**Premises and separation**

The particles are spinless and nonrelativistic: an electron (charge −e, mass m, position r₁) and a proton (charge +e, mass M, position r₂). B is uniform along z, r = r₁ − r₂, V = −e²/(4πε₀r), μ = mM/(m+M), and A = B×r/2 in SI units.

Since dΠᵢ/dt = −qᵢB×vᵢ + internal force, and the internal forces cancel in the sum, K = Σ(Πᵢ + qᵢB×rᵢ) is conserved. With R the centre of mass, its eigenfunctions are

ψ = exp[i(K + eB×r/2)·R/ħ] φ(r).

Acting on φ, the Hamiltonian is

H = (K + eB×r)²/[2(m+M)] + [p + (e/2)((M−m)/(M+m))B×r]²/(2μ) + V.

Expanding the squares gives

H = K²/[2(m+M)] + p²/(2μ) + V + (e/2)(1/m − 1/M)B·L + e²(B×r)²/(8μ) + e r·(K×B)/(m+M).

**(a) Dimensional analysis**

Take K ⊥ B. Units are a = 4πε₀ħ²/(μe²) for length and E₀ = ħ²/(μa²) for energy. Three parameters remain:

γ = eBa²/ħ, κ = Ka/ħ, ε = m/M.

Define δ = (1−ε)/(1+ε) and ν = μ/(m+M) = ε/(1+ε)². With ρ the distance from the z axis and x the coordinate along K×B,

H/E₀ = νκ²/2 − ∇²/2 − 1/r + δγl_z/2 + γ²ρ²/8 + νγκx.

**(b) Field γ, at K = 0**

Small γ: circular states (|l_z| = n−1) have ⟨ρ²⟩ = n³(n+1), so

E/E₀ = −1/(2n²) + δγl_z/2 + γ²n³(n+1)/8.

For n = 2 the two first-order terms have equal magnitude at γ = δ/6.

Large γ: use the trial function exp(−γρ²/4 − λ|z|). For λ ≪ √γ, the z integral of e^(−2λ|z|)/r is −2[ln(λρ) + C], with C Euler's constant, and ⟨ln ρ⟩ = [ln(2/γ) − C]/2. Hence

E/E₀ = γ/2 + λ²/2 − λ[ln(γ/(2λ²)) − C].

The minimum satisfies λ + 2 ln λ = ln(γ/2) − C − 2, and there E/E₀ = γ/2 − λ²/2 − 2λ. The leading variational correction is therefore −(ln γ)²/2.

The magnetic length √(ħ/(eB)) equals a at γ = 1.

**(c) Pseudomomentum κ**

Small κ and γ: for the 1s state and F = νγκ, the first-order function is ψ₁ = −Fx(1+r/2)ψ₀. The second-order energy is −F²⟨x²(1+r/2)⟩ = −9F²/4, so

E/E₀ = −1/2 + νκ²/2 + γ²/4 − 9ν²γ²κ²/4.

The transverse mass is thus (m+M)(1 + 9νγ²/2) to order γ².

Separated particles have the threshold γ/2. As γ → 0, the 1s state lies below it for κ < 1/√ν. In that range the ratio of motional to diamagnetic shift, 9ν²κ², is below 9ν.

Large κ: along the displacement s, the potential is ν(κ−γs)²/2 − 1/s. With s = tκ/γ, stationary points obey t²(1−t) = γ/(νκ³). The left side peaks at 4/27, so an outer well exists for

κ > κ_c = 3[γ/(4ν)]^(1/3).

For κ → ∞ at fixed γ, t = 1 − γ/(νκ³) to leading order. The transverse zero-point energy is γ/2 and the z frequency is s^(−3/2), giving the lowest outer state

E/E₀ = γ/2 − γ/κ + (γ/κ)^(3/2)/2.

**(d) Mass ratio ε**

For ε → 0: δ = 1 − 2ε and ν = ε − 2ε².

For ε = 1 − η with η → 0: δ = η/2 and ν = 1/4 − η²/16. The orbital Zeeman term vanishes at equal masses.

The bound 9ν reaches 1 at ε = (7 − 3√5)/2 = 0.146. Below this ratio, the diamagnetic 1s shift exceeds the motional one throughout the small-γ bound range.

**(e) Hydrogen at B = 10⁴ T**

The assumed pseudomomentum is K = (m+M)u with u = 2 × 10⁴ m/s.

- γ = 0.0426; γ = 1 corresponds to 2.35 × 10⁵ T.
- Zeeman–diamagnetic crossover for n = 2: 3.91 × 10⁴ T.
- Zeeman shift for l_z = 1: 0.579 eV.
- Diamagnetic 1s shift: 12.3 meV.
- Motional field uB: 2.00 × 10⁸ V/m, with 1s shift −0.00928 meV.
- κ = 16.8, between κ_c = 8.08 and 1/√ν = 42.9.
- Outer potential minimum: s = 20.5 nm.

At these values the 1s diamagnetic shift exceeds the motional shift, and the potential has an outer well.

The large-κ step of part (c), in which an outer well appears for κ > κ_c, is illustrated by the potential ν(κ−γs)²/2 − 1/s along the displacement s, plotted here for hydrogen at B = 10⁴ T. At κ_c/2 the potential only rises with s, and at κ_c = 8.08 it has a level inflection. At κ = 16.8 a barrier separates the Coulomb well from the outer minimum at s = 20.5 nm.

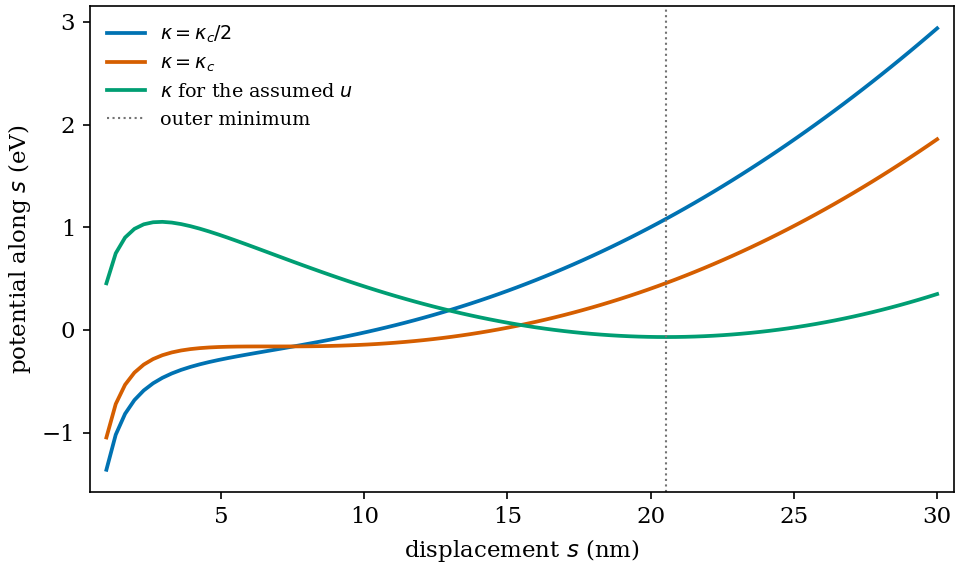

